\section*{Band dispersion and bandwidth of jellium in a global hybrid}

A global hybrid with a fraction $a$ of Fock exchange widens the occupied band of the uniform electron gas by $ak_F/\pi$ in atomic units, where $k_F$ is the Fermi wave number. The chemical potential does not depend on $a$, so the whole widening appears as a lowering of the band bottom.

\subsection*{Statement}

\paragraph{System and conventions.}
Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, with lengths in bohr and energies in hartree. Jellium is a gas of electrons of density $n$ in a rigid, uniform, neutralising background. The gas is taken at zero temperature, without spin polarisation, in the thermodynamic limit and in a translation-invariant state. Its orbitals are plane waves, and the occupation $f(k)$ for each spin is $1$ for $k<k_F$ and $0$ for $k>k_F$. The density and the density parameter $r_s$ obey
\begin{equation}
n=2\int\frac{d^3k}{(2\pi)^3}\,f(k)=\frac{k_F^3}{3\pi^2}=\frac{3}{4\pi r_s^3},
\qquad k_F=\frac{(9\pi/4)^{1/3}}{r_s}.
\label{eq:density}
\end{equation}
The charges of electrons and background cancel at every point. The electrostatic potential is therefore constant, and this constant is chosen as the zero of energy. When $n$ is varied, the background is varied with it.

\paragraph{The functional.}
Orbitals $\phi_{i\sigma}$ of spin $\sigma$ with occupations $f_{i\sigma}$ define the density matrices
\begin{equation}
\gamma_\sigma(\mathbf r,\mathbf r')=\sum_i f_{i\sigma}\,\phi_{i\sigma}(\mathbf r)\,\phi_{i\sigma}^*(\mathbf r').
\end{equation}
The energy of a global hybrid with $0\le a\le1$ is
\begin{equation}
E=T+E_{\rm es}+aE_x^{\rm F}+(1-a)E_x^{\rm sl}+E_c^{\rm sl}.
\label{eq:hybrid}
\end{equation}
Here $T$ is the kinetic energy of the orbitals, $E_{\rm es}$ is the classical electrostatic energy of electrons and background, and the Fock exchange energy is
\begin{equation}
E_x^{\rm F}=-\frac12\sum_\sigma\iint d^3r\,d^3r'\,
\frac{|\gamma_\sigma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}.
\label{eq:fock}
\end{equation}
The semilocal terms $E_x^{\rm sl}$ and $E_c^{\rm sl}$ are volume integrals of smooth functions $g_x(n,\xi)$ and $g_c(n,\xi)$ of the density and of $\xi=|\nabla n|^2$. Neither function contains $a$. At uniform density the exchange function is required to take the local-density form,
\begin{equation}
g_x(n,0)=e_x(n)=-\frac34\Big(\frac3\pi\Big)^{1/3}n^{4/3}=-\frac{k_F^4}{4\pi^3}.
\label{eq:lda}
\end{equation}
The correlation energy per volume, $e_c(n)=g_c(n,0)$, is left arbitrary, and $v_c=de_c/dn$.

The generalised Kohn-Sham operator $\hat h$ is the derivative of the energy with respect to the density matrix. To first order in a variation,
\begin{equation}
\delta E=\sum_\sigma{\rm Tr}\,\big(\hat h\,\delta\gamma_\sigma\big).
\label{eq:gks}
\end{equation}
The band energies $\varepsilon(k)$, occupied or empty, are the eigenvalues of $\hat h$.

\paragraph{Result.}
Under these premises the dispersion is
\begin{equation}
\varepsilon(k)=\frac{k^2}{2}-a\,\frac{2k_F}{\pi}\,F\Big(\frac{k}{k_F}\Big)-(1-a)\frac{k_F}{\pi}+v_c,
\label{eq:band}
\end{equation}
where
\begin{equation}
F(x)=\frac12+\frac{1-x^2}{4x}\,\ell(x),\qquad
\ell(x)=\ln\left|\frac{1+x}{1-x}\right|,
\label{eq:F}
\end{equation}
with the limiting values $F(0)=1$ and $F(1)=1/2$. The occupied bandwidth $W=\varepsilon(k_F)-\varepsilon(0)$ is
\begin{equation}
W=\frac{k_F^2}{2}+a\,\frac{k_F}{\pi}.
\label{eq:width}
\end{equation}
Its ratio to the free-electron width $W_0=k_F^2/2$ is
\begin{equation}
\frac{W}{W_0}=1+\frac{2a}{\pi k_F}=1+C\,a\,r_s,\qquad
C=\frac2\pi\Big(\frac{4}{9\pi}\Big)^{1/3}=0.332.
\label{eq:ratio}
\end{equation}
The chemical potential is
\begin{equation}
\mu=\varepsilon(k_F)=\frac{k_F^2}{2}-\frac{k_F}{\pi}+v_c,
\label{eq:mu}
\end{equation}
which at given density is independent of $a$.

\paragraph{Corollaries.}
The band rises strictly with $k$, so the Fermi sphere contains the lowest levels. An increase of $a$ lowers every level below $\mu$ and raises every level above it. The effective mass $m^*$ at the band bottom, in units of the electron mass, is given by
\begin{equation}
\frac{1}{m^*}=1+\frac{4a}{3\pi k_F}.
\label{eq:mass}
\end{equation}
For every $a>0$ the slope $d\varepsilon/dk$ diverges logarithmically at $k_F$, and the density of band states vanishes at $\mu$.

The bands for all fractions $a$ cross at $k_F$, where the energy stays at $\mu$, while an increase of $a$ pushes the occupied levels down and the empty levels up. The figure shows $\varepsilon(k)-v_c$ from \eqref{eq:band} for $a=0$, $1/4$, $1/2$ and $1$ at the assumed density parameter $r_s=4$. Between $a=0$ and $a=1$ the band bottom falls by $k_F/\pi=4.16$ eV, which is the whole widening of the occupied band.

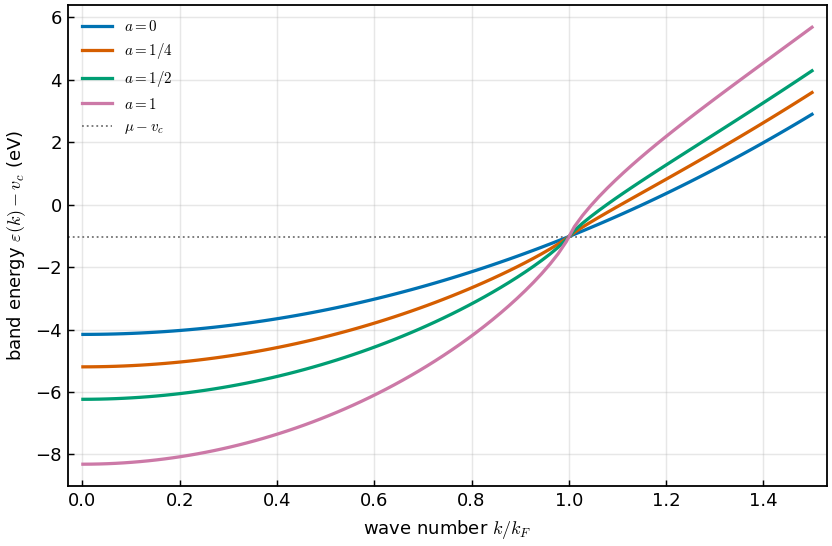

\paragraph{Values for a model metal.}
As a model of a metal such as sodium, take jellium with the assumed density parameter $r_s=4$. The numbers that follow belong to this model and are not properties of the element. The density is 2.52 × 10²² cm$^{-3}$ and the Fermi wave number is 9.07 nm$^{-1}$. The two energy scales are $W_0=3.13$ eV and $k_F/\pi=4.16$ eV. The table gives the band edges relative to $v_c$, so that it holds for any correlation functional of the stated form.

\begin{center}
\begin{tabular}{cccccc}
\hline
$a$ & $W$ (eV) & $W/W_0$ & $\varepsilon(0)-v_c$ (eV) & $\mu-v_c$ (eV) & $m^*$\\
\hline
$0$ & 3.13 & $1$ & $-4.16$ & $-1.02$ & $1$\\
$1/4$ & 4.17 & 1.33 & $-5.19$ & $-1.02$ & 0.819\\
$1/2$ & 5.21 & 1.66 & $-6.23$ & $-1.02$ & 0.693\\
$1$ & 7.29 & 2.33 & $-8.31$ & $-1.02$ & 0.531\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:width} and \eqref{eq:ratio}, the absolute widening is proportional to $1/r_s$ and the relative widening to $r_s$. For a denser model, a metal line with assumed $r_s=2$, the fraction $a=1/4$ adds 2.08 eV to a width of 12.53 eV, or 16.6 percent. In the first model the same fraction adds 1.04 eV, or 33.2 percent.

\subsection*{First derivation: the operator in momentum space}

This route constructs $\hat h$, applies it to a plane wave and integrates the Coulomb kernel over the Fermi sphere.

\paragraph{The operator.}
The kinetic and electrostatic terms of \eqref{eq:hybrid} contribute $-\nabla^2/2$ and the electrostatic potential energy $v_{\rm es}$ to $\hat h$. The Fock energy is quadratic in the density matrix, since $|\gamma_\sigma(\mathbf r,\mathbf r')|^2=\gamma_\sigma(\mathbf r,\mathbf r')\gamma_\sigma(\mathbf r',\mathbf r)$. Varying the two factors gives two equal terms, which cancel the prefactor $1/2$:
\begin{equation}
\delta E_x^{\rm F}=-\sum_\sigma\iint d^3r\,d^3r'\,
\frac{\gamma_\sigma(\mathbf r,\mathbf r')\,\delta\gamma_\sigma(\mathbf r',\mathbf r)}{|\mathbf r-\mathbf r'|}.
\end{equation}
Both spins have the same density matrix $\gamma$. Comparison with \eqref{eq:gks} identifies the nonlocal exchange operator
\begin{equation}
(\hat K\phi)(\mathbf r)=-\int d^3r'\,\frac{\gamma(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,\phi(\mathbf r').
\label{eq:K}
\end{equation}
Each semilocal term contributes a multiplicative potential, obtained by one integration by parts:
\begin{equation}
v_j=\frac{\partial g_j}{\partial n}-2\nabla\cdot\Big(\frac{\partial g_j}{\partial\xi}\,\nabla n\Big),\qquad j=x,c.
\label{eq:vsl}
\end{equation}
The complete operator is
\begin{equation}
\hat h=-\tfrac12\nabla^2+v_{\rm es}+a\hat K+(1-a)v_x+v_c.
\label{eq:h}
\end{equation}

\paragraph{The local terms.}
In the uniform state $v_{\rm es}=0$ by the choice of zero, and the second term of \eqref{eq:vsl} vanishes with $\nabla n$. The correlation potential is then the constant $de_c/dn$. Because $e_x$ is proportional to $n^{4/3}$, the semilocal exchange potential is the constant
\begin{equation}
v_x=\frac43\,\frac{e_x}{n}=-\frac{k_F}{\pi}.
\label{eq:vx}
\end{equation}

\paragraph{The nonlocal term.}
The density matrix of the filled Fermi sphere is
\begin{equation}
\gamma(\mathbf r,\mathbf r')=\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot(\mathbf r-\mathbf r')}.
\end{equation}
Insert it in \eqref{eq:K} with $\phi=e^{i\mathbf k\cdot\mathbf r}$ and put $\mathbf s=\mathbf r'-\mathbf r$. To make the integrals absolutely convergent, replace $1/s$ by $e^{-\kappa s}/s$ with $\kappa>0$. The Fourier transform of this interaction is
\begin{equation}
\int d^3s\,\frac{e^{-\kappa s}}{s}\,e^{i\mathbf p\cdot\mathbf s}
=\frac{4\pi}{p}\int_0^\infty ds\,e^{-\kappa s}\sin ps=\frac{4\pi}{p^2+\kappa^2},
\end{equation}
and it enters with $\mathbf p=\mathbf k-\mathbf q$. The factor $e^{i\mathbf k\cdot\mathbf r}$ comes out of the integral, so the plane wave is an eigenfunction of $\hat K$. As $\kappa\to0$ the kernel increases monotonically to $4\pi/p^2$, which is integrable over a bounded region in three dimensions. By monotone convergence the eigenvalue tends to
\begin{equation}
\Sigma(k)=-\int_{q<k_F}\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{|\mathbf k-\mathbf q|^2}.
\label{eq:sigma}
\end{equation}
Every term of \eqref{eq:h} is thus diagonal in plane waves. The orbitals from which $\hat h$ was built are its eigenfunctions, and the state is self-consistent.

\paragraph{Integration over the Fermi sphere.}
Take the polar axis along $\mathbf k$, and let $u$ be the cosine of the angle between $\mathbf q$ and $\mathbf k$. The azimuth gives $2\pi$, so that
\begin{equation}
\Sigma(k)=-\frac1\pi\int_0^{k_F}q^2\,dq\int_{-1}^{1}\frac{du}{k^2+q^2-2kqu}.
\label{eq:double}
\end{equation}
For $k>0$ and $q\ne k$ the inner integral is
\begin{equation}
\frac{1}{2kq}\ln\frac{(k+q)^2}{(k-q)^2}=\frac{1}{kq}\ln\left|\frac{k+q}{k-q}\right|,
\end{equation}
which leaves
\begin{equation}
\Sigma(k)=-\frac{1}{\pi k}\int_0^{k_F}dq\;q\ln\left|\frac{k+q}{k-q}\right|.
\label{eq:radial}
\end{equation}
The derivative of the logarithm with respect to $q$ is $2k/(k^2-q^2)$. An antiderivative of the integrand is therefore
\begin{equation}
G(q)=\frac{q^2-k^2}{2}\ln\left|\frac{k+q}{k-q}\right|+kq.
\end{equation}
At $q=k$ the prefactor vanishes linearly and the logarithm diverges, so their product tends to zero. Hence $G$ is continuous there, with $G(k)=k^2$, and one formula covers $k$ inside and outside the sphere. Since $G(0)=0$,
\begin{equation}
\Sigma(k)=-\frac{k_F}{\pi}-\frac{k_F^2-k^2}{2\pi k}\ln\left|\frac{k_F+k}{k_F-k}\right|
=-\frac{2k_F}{\pi}F\Big(\frac{k}{k_F}\Big).
\label{eq:sigmaF}
\end{equation}
The eigenvalue of \eqref{eq:h} is $k^2/2+a\Sigma(k)+(1-a)v_x+v_c$. With \eqref{eq:vx} and \eqref{eq:sigmaF} this is \eqref{eq:band}.

\paragraph{The band edges.}
At $k=0$ the integrand of \eqref{eq:double}, including the factor $q^2$, equals $1$. At $k=k_F$ the integral in \eqref{eq:radial} equals $G(k_F)=k_F^2$. Thus
\begin{equation}
\Sigma(0)=-\frac{2k_F}{\pi},\qquad \Sigma(k_F)=-\frac{k_F}{\pi}.
\end{equation}
The constants cancel in $\varepsilon(k_F)-\varepsilon(0)$, and the nonlocal term adds $a[\Sigma(k_F)-\Sigma(0)]=ak_F/\pi$. This proves \eqref{eq:width}, and division by $W_0$ with the use of \eqref{eq:density} gives \eqref{eq:ratio}. At the Fermi surface $\Sigma(k_F)=v_x$, so the weights $a$ and $1-a$ multiply the same number. Their sum is $1$, and \eqref{eq:mu} follows for the Fermi level.

\subsection*{Second derivation: the total energy in real space}

This route evaluates the energy as an integral over the separation of two points. It obtains the chemical potential from the dependence of the energy on density, and the band from its dependence on the occupations. It uses neither the operator \eqref{eq:K} nor the Fourier transform of the interaction.

\paragraph{Energy of an isotropic occupation.}
Introduce the spherical Bessel functions
\begin{equation}
j_0(t)=\frac{\sin t}{t},\qquad j_1(t)=\frac{\sin t-t\cos t}{t^2},
\end{equation}
which satisfy $j_0'=-j_1$ and $j_1'=j_0-2j_1/t$. Let the plane waves have any isotropic occupation $0\le f(k)\le1$ that vanishes beyond some radius. The average of $e^{i\mathbf k\cdot\mathbf s}$ over the directions of $\mathbf k$ is $j_0(ks)$. The density matrix for one spin therefore depends on the distance $s=|\mathbf r-\mathbf r'|$ as
\begin{equation}
\gamma(s)=\int\frac{d^3k}{(2\pi)^3}\,f(k)\,j_0(ks),\qquad n=2\gamma(0).
\label{eq:gammaf}
\end{equation}
The density is uniform for every such $f$, so the electrostatic energy vanishes and the semilocal terms take their values at $\xi=0$. In \eqref{eq:fock} the sum over spins cancels the factor $1/2$, and one space integral gives the volume. The energy per volume is
\begin{equation}
\mathcal E[f]=2\int\frac{d^3k}{(2\pi)^3}\,f(k)\,\frac{k^2}{2}
-4\pi a\int_0^\infty ds\,s\,\gamma(s)^2+(1-a)e_x(n)+e_c(n).
\label{eq:energy}
\end{equation}

\paragraph{The chemical potential.}
For the filled Fermi sphere, with $t=k_Fs$,
\begin{equation}
\gamma(s)=\frac{1}{2\pi^2s}\int_0^{k_F}dk\,k\sin ks=\frac{k_F^3}{2\pi^2}\,\frac{j_1(t)}{t}.
\label{eq:gammas}
\end{equation}
The Fock energy per volume becomes
\begin{equation}
e_x^{\rm F}=-4\pi\int_0^\infty ds\,s\,\gamma(s)^2=-\frac{k_F^4}{\pi^3}\int_0^\infty\frac{j_1(t)^2}{t}\,dt.
\end{equation}
The two derivative relations give $(j_0^2+j_1^2)'=-4j_1^2/t$. The sum $j_0^2+j_1^2$ falls from $1$ at the origin to $0$ at infinity, so the integral is $1/4$ and
\begin{equation}
e_x^{\rm F}=-\frac{k_F^4}{4\pi^3}=e_x(n).
\label{eq:equal}
\end{equation}
The Fock and semilocal exchange energies agree at every density, and $a$ drops out of \eqref{eq:energy}:
\begin{equation}
\mathcal E(n)=\frac{k_F^5}{10\pi^2}-\frac{k_F^4}{4\pi^3}+e_c(n).
\label{eq:total}
\end{equation}
At zero temperature the chemical potential is $d\mathcal E/dn$. With $dn/dk_F=k_F^2/\pi^2$ one finds
\begin{equation}
\mu=\frac{d\mathcal E}{dn}=\frac{k_F^2}{2}-\frac{k_F}{\pi}+v_c.
\label{eq:muthermo}
\end{equation}
This is the value in \eqref{eq:mu}, obtained without any knowledge of the dispersion.

\paragraph{Band energies as derivatives.}
The functional and the state are invariant under translations and rotations. So is $\hat h$, which is consequently diagonal in plane waves, with an eigenvalue that depends on the length of $\mathbf k$. For a change of occupations at fixed orbitals, \eqref{eq:gks} then reduces to Janak's relation
\begin{equation}
\delta\mathcal E=2\int\frac{d^3k}{(2\pi)^3}\,\varepsilon(k)\,\delta f(k).
\label{eq:janak}
\end{equation}
Choose $\delta f$ isotropic, bounded and confined to a shell of finite radii that excludes $k=0$. Take it nonpositive inside the Fermi sphere and nonnegative outside, so that the occupations remain admissible.

The change $\delta\gamma(s)$ follows from \eqref{eq:gammaf} with $\delta f$ in place of $f$. It is bounded and, by Parseval's theorem, square integrable. The term in $(\delta\gamma)^2$ in \eqref{eq:energy} is therefore finite and of second order in the amplitude of $\delta f$. The first-order change of the Fock term is $-8\pi a\int ds\,s\,\gamma\,\delta\gamma$. On the shell, $s\gamma(s)j_0(ks)$ is bounded by a constant times $1/s^2$ at large $s$, so the integrals over $s$ and $\mathbf k$ may be interchanged.

The density changes by $\delta n=2\int d^3k\,\delta f/(2\pi)^3$, and the last two terms of \eqref{eq:energy} change by $[(1-a)\,de_x/dn+v_c]\,\delta n$, with $de_x/dn=-k_F/\pi$ from \eqref{eq:lda}. Comparison of the coefficient of $\delta f$ with \eqref{eq:janak} gives, for a band taken to be continuous in $k$,
\begin{equation}
\varepsilon(k)=\frac{k^2}{2}-4\pi a\int_0^\infty ds\,s\,\gamma(s)\,j_0(ks)-(1-a)\frac{k_F}{\pi}+v_c.
\end{equation}
With \eqref{eq:gammas} and $x=k/k_F$, the second term is $-a(2k_F/\pi)J(x)$, where
\begin{equation}
J(x)=\int_0^\infty j_1(t)\,j_0(xt)\,dt.
\label{eq:J}
\end{equation}

\paragraph{The band edges.}
At $x=0$ and $x=1$ the integrand is a total derivative, because $j_1=-j_0'$:
\begin{equation}
J(0)=-\big[j_0\big]_0^\infty=1,\qquad
J(1)=-\tfrac12\big[j_0^2\big]_0^\infty=\tfrac12.
\label{eq:Jedges}
\end{equation}
The exchange contribution to the width is $a(2k_F/\pi)[J(0)-J(1)]=ak_F/\pi$, which gives \eqref{eq:width} and \eqref{eq:ratio}. The value $J(1)=1/2$ also shows that $\varepsilon(k_F)$ equals the derivative \eqref{eq:muthermo}, which completes \eqref{eq:mu}.

\paragraph{The full dispersion.}
For $x>0$ and $x\ne1$, write $b(t)=\sin t-t\cos t$, so that $b'=t\sin t$ and $xJ=\int_0^\infty b\,t^{-3}\sin xt\,dt$. Integrate by parts with $-1/(2t^2)$ as the antiderivative of $t^{-3}$. The boundary term vanishes at both ends, since $b$ is of order $t^3$ at the origin and grows at most linearly. Hence
\begin{equation}
xJ(x)=\frac12L(x)+\frac x2\int_0^\infty j_1(t)\cos xt\,dt,\qquad
L(x)=\int_0^\infty\frac{\sin t\,\sin xt}{t}\,dt.
\end{equation}
A second integration by parts, with $j_1=-j_0'$, turns the remaining integral into $1-xL(x)$. Therefore
\begin{equation}
J(x)=\frac12+\frac{1-x^2}{2x}\,L(x).
\label{eq:JL}
\end{equation}
To find $L$, use $2\sin t\sin xt=\cos At-\cos Bt$ with $A=|1-x|$ and $B=1+x$. Cut the integral off below at $\eta>0$ and rescale the variable in each of the two convergent parts. The contributions from large arguments cancel, leaving
\begin{equation}
2L(x)=\lim_{\eta\to0}\int_{A\eta}^{B\eta}\frac{\cos z}{z}\,dz=\ln\frac BA=\ell(x).
\end{equation}
Substitution in \eqref{eq:JL} gives $J(x)=F(x)$. The limits of this expression at $x=0$ and $x=1$ agree with \eqref{eq:Jedges}, so \eqref{eq:band} holds for all $k$.

\subsection*{Proof of the corollaries}

\paragraph{Order of the levels.}
Differentiation of \eqref{eq:F} gives, for $x>0$ and $x\ne1$,
\begin{equation}
F'(x)=\frac{1}{2x}-\frac{1+x^2}{4x^2}\,\ell(x).
\label{eq:Fprime}
\end{equation}
Let $y$ be the smaller of $x$ and $1/x$. Then $\ell=2\,{\rm artanh}\,y>2y>2y/(1+y^2)=2x/(1+x^2)$, and so $F'<0$. Since $F$ is continuous, it decreases strictly. For $a\ge0$ the band \eqref{eq:band} thus increases strictly, and the occupied states are those below $\varepsilon(k_F)$.

At fixed density,
\begin{equation}
\frac{\partial\varepsilon(k)}{\partial a}=-\frac{2k_F}{\pi}\Big[F(x)-\frac12\Big],
\end{equation}
which is negative for $k<k_F$ and positive for $k>k_F$. The identity $\ell(1/x)=\ell(x)$ implies $F(x)+F(1/x)=1$. The levels at $k$ and $k_F^2/k$ therefore move by equal and opposite amounts.

\paragraph{Band bottom.}
For $x<1$ the power series of ${\rm artanh}\,x$ gives
\begin{equation}
F(x)=1-\sum_{m=1}^\infty\frac{x^{2m}}{4m^2-1}=1-\frac{x^2}{3}-\frac{x^4}{15}-\dots
\label{eq:series}
\end{equation}
The term of order $k^2$ in \eqref{eq:band} is then $k^2/2+2ak^2/(3\pi k_F)$. Equating it to $k^2/(2m^*)$ yields \eqref{eq:mass}.

\paragraph{Fermi surface.}
The slope of the band is $k-(2a/\pi)F'(x)$. By \eqref{eq:Fprime}, as $x\to1$,
\begin{equation}
\frac{d\varepsilon}{dk}=k_F+\frac a\pi\Big[\ln\frac{2}{|1-x|}-1\Big]+o(1).
\end{equation}
The density of band states per volume, for both spins, is $k^2/(\pi^2\,d\varepsilon/dk)$. For $a>0$ the denominator diverges at $k_F$, so this density tends to zero at $\mu$. For $a=0$ its value there is $k_F/\pi^2$.

\subsection*{What each route assumes}

\paragraph{Shared premises.}
Both routes take the functional \eqref{eq:hybrid} with a constant fraction $a$ and the unscreened Coulomb interaction. Both define the band through \eqref{eq:gks}, that is, by variation with respect to the density matrix. Both take the uniform, unpolarised Fermi sphere at zero temperature in the thermodynamic limit as the state under study, with the electrostatic potential as the zero of energy. Different values of $a$ are compared at equal density.

\paragraph{The first route.}
It needs the explicit operator \eqref{eq:h}, and hence the differentiability of $g_x$ and $g_c$ in both arguments. It defines the Fourier transform of the interaction by a convergence factor that is removed after the thermodynamic limit. It verifies by direct application that plane waves are eigenfunctions. It takes $\mu$ to mean the energy of the highest occupied level, and the independence of $a$ follows from the equality of two potentials, $\Sigma(k_F)=v_x$.

\paragraph{The second route.}
It needs the energy for fractional occupations of plane waves, and so evaluates the semilocal functions at $\xi=0$ throughout. It infers from symmetry that plane waves are eigenfunctions, and it takes the band to be continuous in order to pass from \eqref{eq:janak} to individual values of $k$. No convergence factor is required, because the decay of $\gamma(s)$ makes the energy integral converge. It takes $\mu$ to mean $d\mathcal E/dn$, and the independence of $a$ follows from the equality of two energies, \eqref{eq:equal}. The agreement of the two meanings of $\mu$ is a result of this route.

\paragraph{The role of the uniform-gas condition.}
In both routes, condition \eqref{eq:lda} is needed for the chemical potential and is not needed for the width. To see this, let the semilocal exchange at uniform density be $\lambda e_x$ with a constant $\lambda$. The term $-(1-a)k_F/\pi$ in \eqref{eq:band} is then multiplied by $\lambda$. It remains independent of $k$, so \eqref{eq:width}, \eqref{eq:ratio} and \eqref{eq:mass} are unchanged, whereas
\begin{equation}
\mu=\frac{k_F^2}{2}-\big[a+(1-a)\lambda\big]\frac{k_F}{\pi}+v_c,\qquad
\frac{\partial\mu}{\partial a}=(\lambda-1)\frac{k_F}{\pi}.
\end{equation}
The widening $ak_F/\pi$ is thus fixed by the Fock term, and the chemical potential is independent of $a$ if and only if $\lambda=1$.